# Wiggle amplitude of a compressed line just above buckling

A straight line of length $L$ lies along $x$, and its centreline can shift sideways by $w(x)$. The line wants to be longer than its fixed ends allow. How far does it wiggle? The answer is built in six problems. At each **Predict** prompt, commit to an answer before reading on.

**Premises and conventions**

- The mismatch strain $e>0$ is compressive: a released line would lengthen by the fraction $e$.
- $C$ is the axial stiffness (Young's modulus times cross-section area) and $B$ is the sideways bending stiffness. Both are uniform, and the line is linearly elastic.
- The foundation pushes back with a force $Kw$ per unit length. It exerts no force along $x$.
- Slopes are small: the curvature is $w''$, and the axial strain is kept to second order in $w'$.
- Both ends are held against axial displacement and sideways shift, but are free to rotate: $w=w''=0$ there.
- Angle brackets denote the average over $0<x<L$.

## Problem 1. What does a wiggle cost, and what does it release?

Find the energy per unit length for a general sideways shape.

**Predict:** does a sideways wiggle raise or lower the compression in the line?

**Solution.** With axial displacement $u(x)$, the elastic axial strain is

$$\varepsilon=-e+u'+\tfrac12 w'^2 .$$

Since $u$ vanishes at both ends, $\langle u'\rangle=0$. Hence $\langle\varepsilon\rangle=-(e-s)$, where

$$s=\tfrac12\langle w'^2\rangle$$

is the extra length, as a fraction, that the wiggle takes up. The wiggle therefore lowers the mean compression.

For a given $w$, the inequality $\langle\varepsilon^2\rangle\ge\langle\varepsilon\rangle^2$ shows that the axial energy is least when $\varepsilon$ is uniform. The displacement $u$ can adjust to make it so. The energy per unit length becomes

$$U=\tfrac{1}{2}C(e-s)^2+\tfrac{1}{2}B\langle w''^2\rangle+\tfrac{1}{2}K\langle w^2\rangle .$$

Now expand the shape in sines that fit the end conditions:

$$w=\sum_n a_n\sin k_nx,\qquad k_n=\frac{n\pi}{L}.$$

Cross terms average to zero, and each squared sine or cosine averages to $1/2$. Mode $n$ thus takes up the length fraction $s_n=a_n^2k_n^2/4$, with $s=\sum_n s_n$. Its bending and foundation energy is

$$\frac{a_n^2}{4}\left(Bk_n^4+K\right)=s_nP(k_n),\qquad P(k)=Bk^2+\frac{K}{k^2}.$$

Therefore

$$U=\tfrac{1}{2}C(e-s)^2+\sum_n s_nP(k_n).$$

$P(k)$ is the price, in units of force, of taking up length with wavenumber $k$.

## Problem 2. Which wavelength is cheapest?

Find the wavenumber that minimises $P(k)$ and the lowest price.

**Predict:** short waves bend the line sharply, while long waves need large shifts to take up the same length. Where should the compromise lie?

**Solution.** Complete the square:

$$P(k)=\left(\sqrt B\,k-\frac{\sqrt K}{k}\right)^2+2\sqrt{BK}.$$

The square vanishes at

$$k_c=\left(\frac KB\right)^{1/4},\qquad \lambda=\frac{2\pi}{k_c}=2\pi\left(\frac BK\right)^{1/4},$$

where the price is $P_c=2\sqrt{BK}$. At this wavenumber $Bk_c^2=K/k_c^2$, so bending and foundation share the cost equally.

Let $L$ be a whole number of wavelengths $\lambda$. Then $k_c$ is one of the allowed $k_n$. Every other mode has a higher price, so for any fixed $s>0$ the cheapest shape is a single sinusoid of wavelength $\lambda$.

## Problem 3. How large is the wiggle?

Find the threshold strain $e_c$ and the amplitude $A$ above it.

**Predict:** once the line has buckled, does its compressive force keep rising with $e$?

**Solution.** With all the length taken up by the cheapest mode,

$$U(s)=\tfrac{1}{2}C(e-s)^2+P_cs,\qquad s\ge0,$$

$$\frac{dU}{ds}=-C(e-s)+P_c,\qquad \frac{d^2U}{ds^2}=C>0.$$

Define

$$e_c=\frac{P_c}{C}=\frac{2\sqrt{BK}}{C}.$$

If $e\le e_c$, the slope $dU/ds$ is nonnegative at $s=0$ and grows with $s$. The minimum is then at $s=0$, and the line is straight. If $e>e_c$, the minimum is at

$$s=e-e_c .$$

The compressive force is then $C(e-s)=Ce_c=P_c$. It stays at its threshold value, because the wiggle takes up all the excess strain.

For $w=A\sin k_cx$, Problem 1 gives $s=A^2k_c^2/4$. Hence

$$\frac{A^2k_c^2}{4}=e-e_c,$$

$$\boxed{A=\frac{2}{k_c}\sqrt{e-e_c}=\frac{\lambda}{\pi}\sqrt{e-e_c}}$$

Here $A$ runs from the intended straight centreline to a crest. The crest-to-trough distance is twice $A$.

## Problem 4. What placement error does this give?

Find the root-mean-square distance of the centreline from its intended position.

**Predict:** is it larger or smaller than $A$, and by what factor?

**Solution.** The mean shift over whole wavelengths is zero, and $\langle\sin^2k_cx\rangle=1/2$. Thus

$$\sigma=\sqrt{\langle w^2\rangle}=\frac{A}{\sqrt2}=\frac{\lambda}{\pi}\sqrt{\frac{e-e_c}{2}} .$$

The rms error is smaller than the amplitude by the factor $\sqrt2$. Solving for the strain gives the largest mismatch that meets a placement budget $\sigma_b$:

$$e_{\max}=e_c+\frac{2\pi^2\sigma_b^2}{\lambda^2}.$$

## Problem 5. Turn a carbon cap into a beam

A model amorphous carbon cap has width $b$, height $t$ and Young's modulus $E$. It sits on a softer organic fin, which is represented by the lateral foundation stiffness $K$. The cap shifts sideways without twisting. Express $\lambda$ and $e_c$ through these quantities.

**Predict:** which dimension controls sideways bending more strongly, $b$ or $t$?

**Solution.** Measure $z$ across the width from the centreline. The two stiffnesses are

$$C=Ebt,\qquad B=E\,t\int_{-b/2}^{b/2}z^2\,dz=\frac{Etb^3}{12}.$$

Width enters $B$ as a cube and height to the first power, so width has the stronger control. Substitution into Problem 2 gives

$$\lambda=2\pi\left(\frac{Et}{K}\,\frac{b^3}{12}\right)^{1/4}.$$

At $k_c$ the two parts of $P_c$ are equal, so $P_c=2Bk_c^2$ and

$$e_c=\frac{2Bk_c^2}{C}=\frac{b^2k_c^2}{6}=\frac{2\pi^2b^2}{3\lambda^2}.$$

## Problem 6. Compressed carbon caps on organic fins

The cap is 20 nm wide and 30 nm high, with a compressive mismatch strain of 0.7 %. The model uses an assumed cap modulus of 60 GPa and an assumed fin stiffness $K$ of 12 MPa (force per unit line length per unit sideways shift). The line holds a whole number of wavelengths, and the premises above apply.

Find the wiggle amplitude and the rms placement error. Then find two remedies: the mismatch strain that meets an rms budget of 1 nm, and a fin stiffness that keeps the line straight at the original strain.

**Predict:** what must be compared first, before any amplitude is calculated?

**Solution.** First compare the mismatch strain with the threshold.

| Quantity | Value |
|---|---:|
| Axial stiffness $C$ | 3.60 × 10⁻⁵ N |
| Bending stiffness $B$ | 1.20 × 10⁻²¹ N m² |
| Wavelength $\lambda$ | 628 nm |
| Threshold strain $e_c$ | 0.667 % |
| Excess strain $e-e_c$ | 0.0333 % |

The mismatch exceeds the threshold, so the model line wiggles. Its amplitude is

$$A=\frac{\lambda}{\pi}\sqrt{e-e_c},$$

which equals 3.65 nm. The rms placement error $A/\sqrt2$ is 2.58 nm. The steepest slope of the centreline is $k_cA=2\sqrt{e-e_c}$, or 0.0365, which is below one tenth.

**Predict:** if the excess strain became four times smaller, with $\lambda$ and $e_c$ unchanged, what would happen to the placement error?

It would halve, because $\sigma$ is proportional to $\sqrt{e-e_c}$.

**First remedy: less mismatch.** The formula from Problem 4 gives $e_{\max}$ as 0.672 %. At this strain the rms error equals the budget of 1 nm.

**Second remedy: a stiffer foundation.** The line stays straight if $e_c\ge e$. Setting $2\sqrt{BK_*}/C=e$ gives a sufficient stiffness:

$$K_*=\frac{C^2e^2}{4B}=K\left(\frac{e}{e_c}\right)^2 .$$

For this cap $K_*$ is 13.2 MPa, which is 1.10 times the original fin stiffness. Here $e_c$ on the right is the threshold for the original $K$. At $K_*$ the excess strain is zero, and so are the model's wiggle amplitude and placement error.

Both curves start out flat, so just above threshold a small rise in strain brings a steep rise in placement error. They show the largest mismatch strain $e_{\max}$ against the rms budget $\sigma_b$ for the fin stiffnesses $K$ and $K_*$, with the cap's dimensions and modulus held fixed. The original fin's curve reaches the cap's mismatch of 0.7 % at an rms error of 2.58 nm, whereas the stiffer fin's curve starts from that strain at zero error.

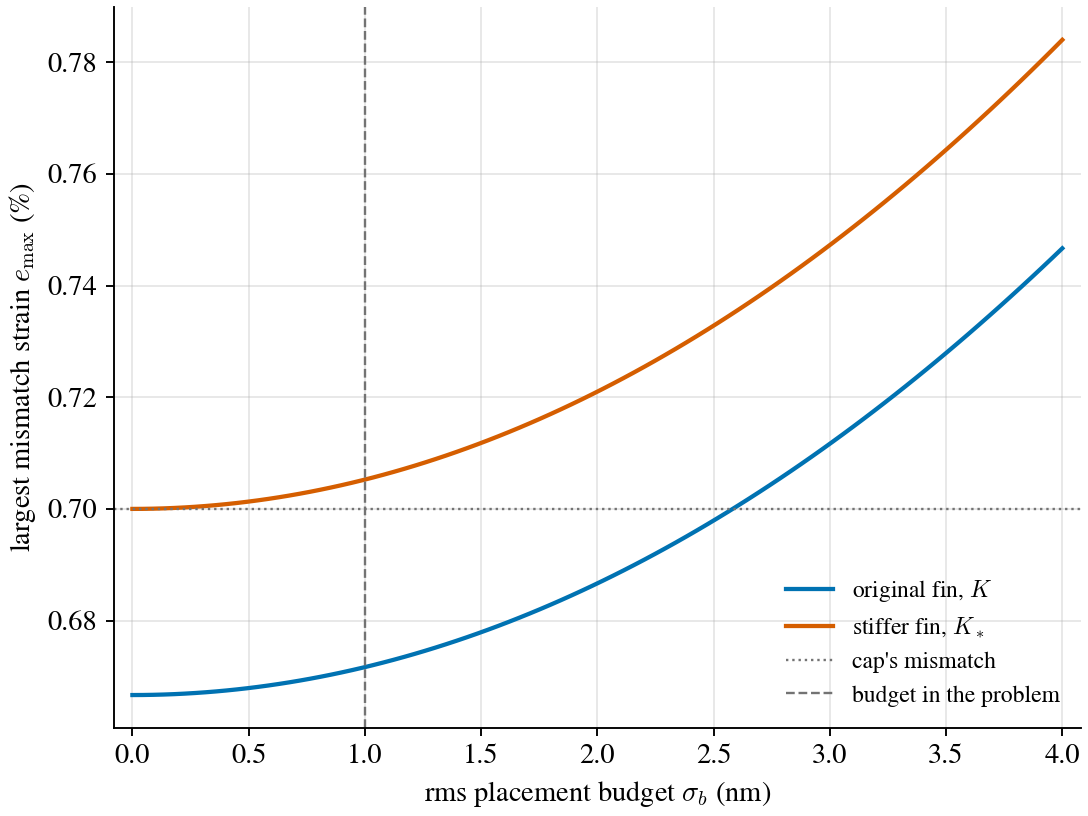

